# Reading a wafer's gas cooling backwards: accommodation from beam heating data

An ion beam heats a wafer that faces a cooled chuck across a gap of 2000 nm. Helium process gas fills the gap and carries heat from wafer to chuck. The task is to infer two unknowns from heat-flux readings: the energy accommodation coefficient $a$ of the surfaces, and the heat flux $A$ that leaves the wafer by paths independent of the gas pressure.

Stop at each **Predict** and write down an answer before reading on.

## 1. The readings

The following values are made for the exercise. The absorbed beam flux $q$ (power per wafer area) is adjusted at each gas pressure $p$ until the wafer sits steadily at $T_1=$ 305 K and the chuck at $T_2=$ 295 K. The fluxes are rounded to the tens digit.

| $p$ (Pa) | $q$ (W m⁻²) |
|---|---|
| 200 | 1270 |
| 400 | 2270 |
| 600 | 3360 |
| 800 | 4430 |
| 1000 | 5430 |

The stated standard uncertainties are:

- 30 W m⁻² for each flux, independent from reading to reading and including the rounding;
- 1 % for the scale factor of the pressure gauge, common to all readings;
- 0.1 K for the offset of each of the two thermometers, independent of each other and constant through the series.

**Premises.** The plates are parallel, and $T_1$ and $T_2$ are the temperatures of the facing surfaces. The gas is ideal, has no net flow, and its molecules cross the gap without colliding with one another. The symbol $p$ means the normal pressure on the plates. Both surfaces carry the same film, prepared in the same way, so their accommodation coefficients are taken as equal when the data are evaluated. Heat flux counts as positive from wafer to chuck.

The collisionless premise can be compared with a hard-sphere model. With an assumed molecular diameter $d_m=$ 0.22 nm, the mean free path $k_BT/(\sqrt2\,\pi d_m^2p)$ at the highest pressure and the mean plate temperature is 9.63 times the gap. The derivation below takes the limit in which this ratio is large.

> **Predict.** In that limit, does the gas heat flux at fixed $p$ depend on the gap width?

It does not. Each molecule carries its energy across unchanged, and the number of crossings per area and time is set by the density and speed of the molecules. The width will not enter any step of the derivation.

## 2. Energy carried by one molecule

Let a stream leave a surface with the velocity distribution of a half-Maxwellian at temperature $\Theta$. Molecules with a larger normal velocity $v_n$ cross a plane more often, so averages over crossing molecules carry a weight $v_n$.

> **Predict.** The mean translational energy in a gas at rest is $\tfrac32k_B\Theta$. Is the mean per *crossing* molecule larger or smaller?

Put $v_n=u\sqrt{2k_B\Theta/m}$, where $m$ is the molecular mass. The normal motion contributes

$$
k_B\Theta\,\frac{\int_0^\infty u^3e^{-u^2}du}{\int_0^\infty u\,e^{-u^2}du}=k_B\Theta .
$$

The two tangential directions are unweighted and contribute $\tfrac12k_B\Theta$ each. The sum is $2k_B\Theta$, which is larger than $\tfrac32k_B\Theta$.

For a molecule with constant internal heat capacity $\zeta k_B/2$, add $\zeta k_B\Theta/2$, with the zero of internal energy chosen accordingly. The energy per crossing molecule is then $Ck_B\Theta$ with $C=(4+\zeta)/2$. The heat-capacity ratio is $\kappa=(5+\zeta)/(3+\zeta)$, so $(\kappa+1)/(\kappa-1)=4+\zeta$ and

$$
C=\frac12\,\frac{\kappa+1}{\kappa-1}.
$$

Helium is treated as a monatomic gas: $\zeta=0$, $\kappa=5/3$ and $C=2$.

## 3. What the surfaces do

Let $\Theta_a$ be the temperature of the stream leaving the wafer and $\Theta_b$ that of the stream leaving the chuck. The accommodation coefficient $a_i$ is the fraction of the energy difference between the arriving stream and a stream at wall temperature that the surface removes. Translational and internal energy are taken to share the same coefficient. Since energy per molecule is proportional to stream temperature,

$$
\Theta_a=\Theta_b+a_1(T_1-\Theta_b),\qquad
\Theta_b=\Theta_a+a_2(T_2-\Theta_a).
$$

> **Predict.** If both coefficients are one half, is the difference between the streams one half of $T_1-T_2$, or less?

Write $D=\Theta_a-\Theta_b$. The two equations give $T_1-\Theta_b=D/a_1$ and $\Theta_a-T_2=D/a_2$. Adding the steps from $T_1$ to $T_2$,

$$
T_1-T_2=(T_1-\Theta_b)+(\Theta_b-\Theta_a)+(\Theta_a-T_2)
=D\left(\frac1{a_1}+\frac1{a_2}-1\right).
$$

Hence $D=a_{\rm eff}\,\Delta T$, with $\Delta T=T_1-T_2$ and

$$
a_{\rm eff}=\frac{a_1a_2}{a_1+a_2-a_1a_2}.
$$

Two coefficients of one half give $a_{\rm eff}=1/3$, less than one half.

## 4. From streams to heat transfer coefficient

Let $n_a$ and $n_b$ be the densities of the full Maxwellians whose halves form the streams. The particle flux of a half is $n\sqrt{k_B\Theta/(2\pi m)}$, and its contribution to the normal pressure is $nk_B\Theta/2$. No net flow means that both streams have the same particle flux $\Gamma$. Therefore $nk_B\Theta=\Gamma\sqrt{2\pi mk_B\Theta}$ for each stream, and

$$
p=\frac{\Gamma}{2}\sqrt{2\pi mk_B}\left(\sqrt{\Theta_a}+\sqrt{\Theta_b}\right).
$$

The gas heat flux is $\Gamma Ck_B(\Theta_a-\Theta_b)$. Eliminating $\Gamma$ and factoring the difference of temperatures gives

$$
q_{\rm gas}=2Cp\sqrt{\frac{k_B}{2\pi m}}\left(\sqrt{\Theta_a}-\sqrt{\Theta_b}\right).
$$

> **Predict.** What replaces the bracket when the stream temperatures are close to a common value $T$?

To first order in $D$ it is $D/(2\sqrt T)$. With $D=a_{\rm eff}\Delta T$, the coefficient $h=q_{\rm gas}/\Delta T$ becomes

$$
h=a_{\rm eff}\,\frac12\,\frac{\kappa+1}{\kappa-1}\,p\sqrt{\frac{k_B}{2\pi mT}} .
$$

For equal surfaces there is a natural choice of $T$. The relations of Section 3 give $T_1-\Theta_a=D(1/a_1-1)$ and $\Theta_b-T_2=D(1/a_2-1)$. These are equal when $a_1=a_2$, so the mean stream temperature equals the mean plate temperature. Set $T=(T_1+T_2)/2$ and $x=D/(2T)$. Then

$$
\sqrt{1+x}-\sqrt{1-x}=x+\frac{x^3}{8}+\dots,
$$

and the leading relative correction to $h$ is $x^2/8$. It can be evaluated once $a_{\rm eff}$ is known.

## 5. Turning the model into a straight line

The steady heat balance of the wafer is

$$
q=A+Bp,\qquad B=a_{\rm eff}\,G\,\Delta T,\qquad
G=C\sqrt{\frac{k_B}{2\pi mT}} .
$$

Here $A$ collects the pressure-independent paths, such as support pins and radiation. It stays constant because the temperatures are held fixed. The quantity $G$ is the heat transfer coefficient per pressure at full accommodation. For the mass $m=$ 4.0026 amu and $T=$ 300 K it is 2.10 W m⁻² K⁻¹ Pa⁻¹.

> **Predict.** Which feature of the plot of $q$ against $p$ contains the accommodation coefficient: slope, intercept or both?

The slope contains it, and the intercept is $A$. For $N=5$ readings with equal flux uncertainty $\sigma_q$, minimising $\sum_i(q_i-A-Bp_i)^2$ yields

$$
B=\frac{\sum_i(p_i-\bar p)q_i}{S},\qquad
A=\bar q-B\bar p,\qquad S=\sum_i(p_i-\bar p)^2 ,
$$

where bars denote means over the readings. The data give

- $B=$ 5.24 W m⁻² Pa⁻¹,
- $A=$ 208 W m⁻².

Before using the line, test it. The sum of squared residuals divided by $\sigma_q^2$ is 2.93. For independent Gaussian errors and a correct line, this quantity has mean $N-2=3$ and standard deviation $\sqrt6$. The value lies within one standard deviation of the mean, so the residuals are compatible with the line and the stated flux uncertainty.

The least-squares fit of $q=A+Bp$ is plotted with the five readings and the gas part $Bp$ alone, for a wafer held at 305 K and a chuck at 295 K. The readings lie close to the fitted line, which runs parallel to the gas part and above it by the intercept $A=$ 208 W m⁻².

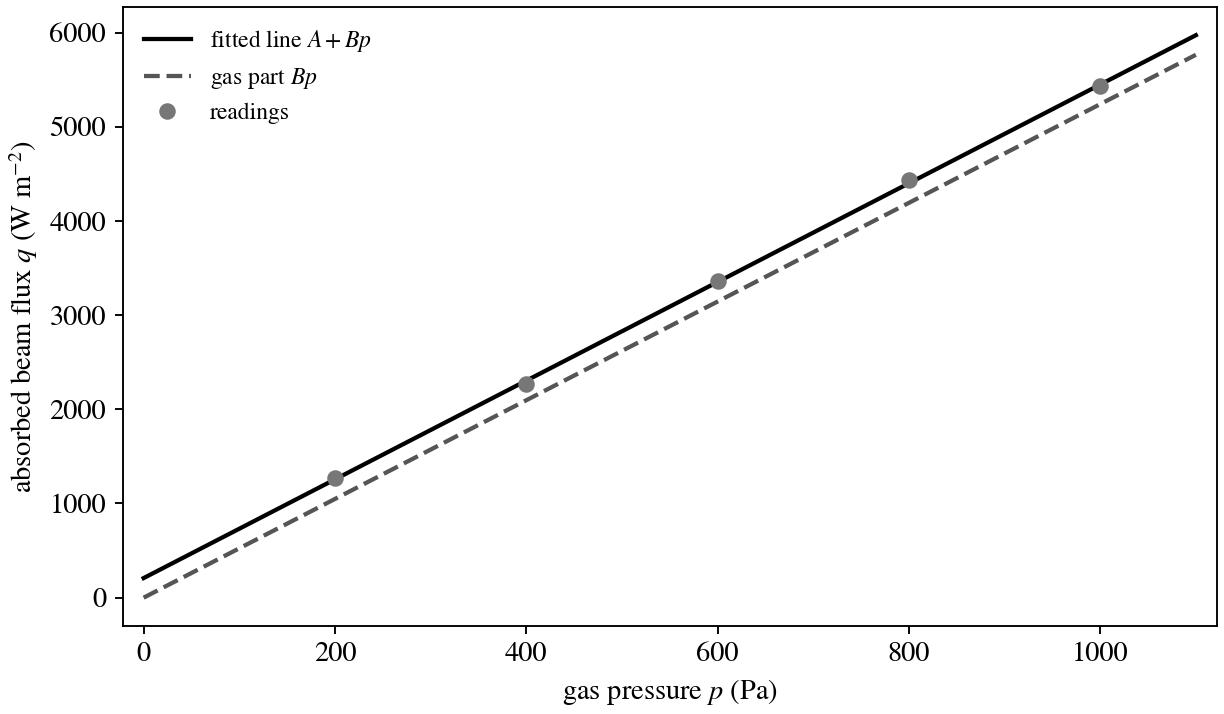

## 6. Inverting for the surface

Dividing the slope by $G\Delta T$ gives

$$
a_{\rm eff}=\frac{B}{G\,\Delta T},
$$

with the value 0.250.

> **Predict.** Can these readings determine $a_1$ and $a_2$ separately?

They cannot, because both enter through the one combination $a_{\rm eff}$. Every pair that satisfies

$$
\frac1{a_1}+\frac1{a_2}=1+\frac1{a_{\rm eff}}
$$

produces the same $h$. Since $a_2\le1$, this relation implies $1/a_1\le1/a_{\rm eff}$, hence $a_1\ge a_{\rm eff}$. The same holds for $a_2$. Without further information, each coefficient lies between $a_{\rm eff}$ and 1.

The premise of equal surfaces selects one point on this curve. With $a_1=a_2=a$, the definition reduces to $a_{\rm eff}=a/(2-a)$, and

$$
a=\frac{2a_{\rm eff}}{1+a_{\rm eff}} .
$$

The inferred coefficient is $a=$ 0.399.

Now the small-difference step can be checked. The correction $x^2/8$ is 2.2 × 10⁻⁶, which is smaller than the relative uncertainty of the slope found in the next section.

## 7. How the errors carry through

**Scatter of the fluxes.** The slope is a weighted sum of the readings, with weights $w_i=(p_i-\bar p)/S$. Because $\sum_iw_i^2=1/S$,

$$
\sigma_B=\frac{\sigma_q}{\sqrt S}.
$$

The intercept has weights $1/N-\bar pw_i$. Because $\sum_iw_i=0$, the cross term vanishes and

$$
\sigma_A=\sigma_q\sqrt{\frac1N+\frac{\bar p^2}{S}} .
$$

The results are $\sigma_B=$ 0.0474 W m⁻² Pa⁻¹ and $\sigma_A=$ 31.5 W m⁻².

**Gauge scale.** If the true pressure is $(1+g)$ times the reading, the true slope is $B/(1+g)$. To first order, a relative gauge error $g$ changes $a_{\rm eff}$ by $-g$ in relative terms. The intercept is unchanged, since zero pressure stays zero.

**Thermometers.** Let each offset have standard uncertainty $u_t$.

> **Predict.** The same two thermometers determine $\Delta T$ and $T$. Are the errors of these two quantities correlated?

The covariance of $T_1-T_2$ and $(T_1+T_2)/2$ is half the difference of the two variances. The variances are equal, so the covariance is zero. The standard uncertainties are $\sqrt2\,u_t$ for $\Delta T$ and $u_t/\sqrt2$ for $T$.

Since $G\propto T^{-1/2}$, the effective coefficient varies as $B\,T^{1/2}/\Delta T$. With $u_g$ the relative gauge uncertainty, first-order propagation gives

$$
\left(\frac{u(a_{\rm eff})}{a_{\rm eff}}\right)^2=
\left(\frac{\sigma_B}{B}\right)^2+u_g^2+
2\left(\frac{u_t}{\Delta T}\right)^2+
\frac18\left(\frac{u_t}{T}\right)^2 .
$$

| Source | Relative contribution to $u(a_{\rm eff})$ (%) |
|---|---|
| Flux scatter | 0.905 |
| Gauge scale | 1 |
| Temperature difference | 1.41 |
| Mean temperature | 0.0118 |
| Root sum of squares | 1.95 |

> **Predict.** Is the relative uncertainty of $a$ larger or smaller than that of $a_{\rm eff}$?

Take the logarithmic derivative of the inversion formula:

$$
\frac{d\ln a}{d\ln a_{\rm eff}}=1-\frac{a_{\rm eff}}{1+a_{\rm eff}}=\frac1{1+a_{\rm eff}} .
$$

This factor is below one, so the relative uncertainty shrinks. The absolute standard uncertainty is

$$
u(a)=\frac{a}{1+a_{\rm eff}}\,\frac{u(a_{\rm eff})}{a_{\rm eff}} .
$$

The inferred parameters are therefore

- $a=$ 0.399 with standard uncertainty 0.0062,
- $A=$ 208 W m⁻² with standard uncertainty 31 W m⁻².

## 8. Three questions to test your understanding

**Question 1.** Suppose someone uses the reading at 1000 Pa alone and sets $A=0$. In which direction does $a$ move?

*Answer.* All the heat is then assigned to the gas, so the apparent slope is $q/p=B+A/p$ for a reading on the line. A positive $A$ raises the apparent $a_{\rm eff}$ by the relative amount $A/(Bp)$. The actual reading gives $a=$ 0.411. The shift from the value of the full fit exceeds $u(a)$.

**Question 2.** What is the gas heat transfer coefficient when the same gauge reads 1000 Pa, and does the gauge scale matter?

*Answer.* It is $h=Bp/\Delta T=$ 524 W m⁻² K⁻¹. The gauge scale cancels: a factor $1+g$ multiplies the true pressure and divides the true slope. The remaining relative variance is $(\sigma_B/B)^2+2(u_t/\Delta T)^2$, which gives a standard uncertainty of 8.8 W m⁻² K⁻¹.

**Question 3.** The series is repeated with twice the temperature difference, the same mean temperature and the same uncertainties $\sigma_q$, $u_g$ and $u_t$. Which contributions to $u(a_{\rm eff})/a_{\rm eff}$ change?

*Answer.* In the linear model $B$ doubles while $\sigma_B$ stays the same, so the flux contribution halves. The contribution of $\Delta T$ halves as well. The gauge contribution stays and becomes the largest of the four. The total falls from 1.95 % to 1.31 %.

## 9. Opening the envelope

The readings were made with $a_1=a_2=$ 0.4 and $A=$ 200 W m⁻², after which scatter was added and the fluxes were rounded. Both inferred parameters lie within one standard uncertainty of these values.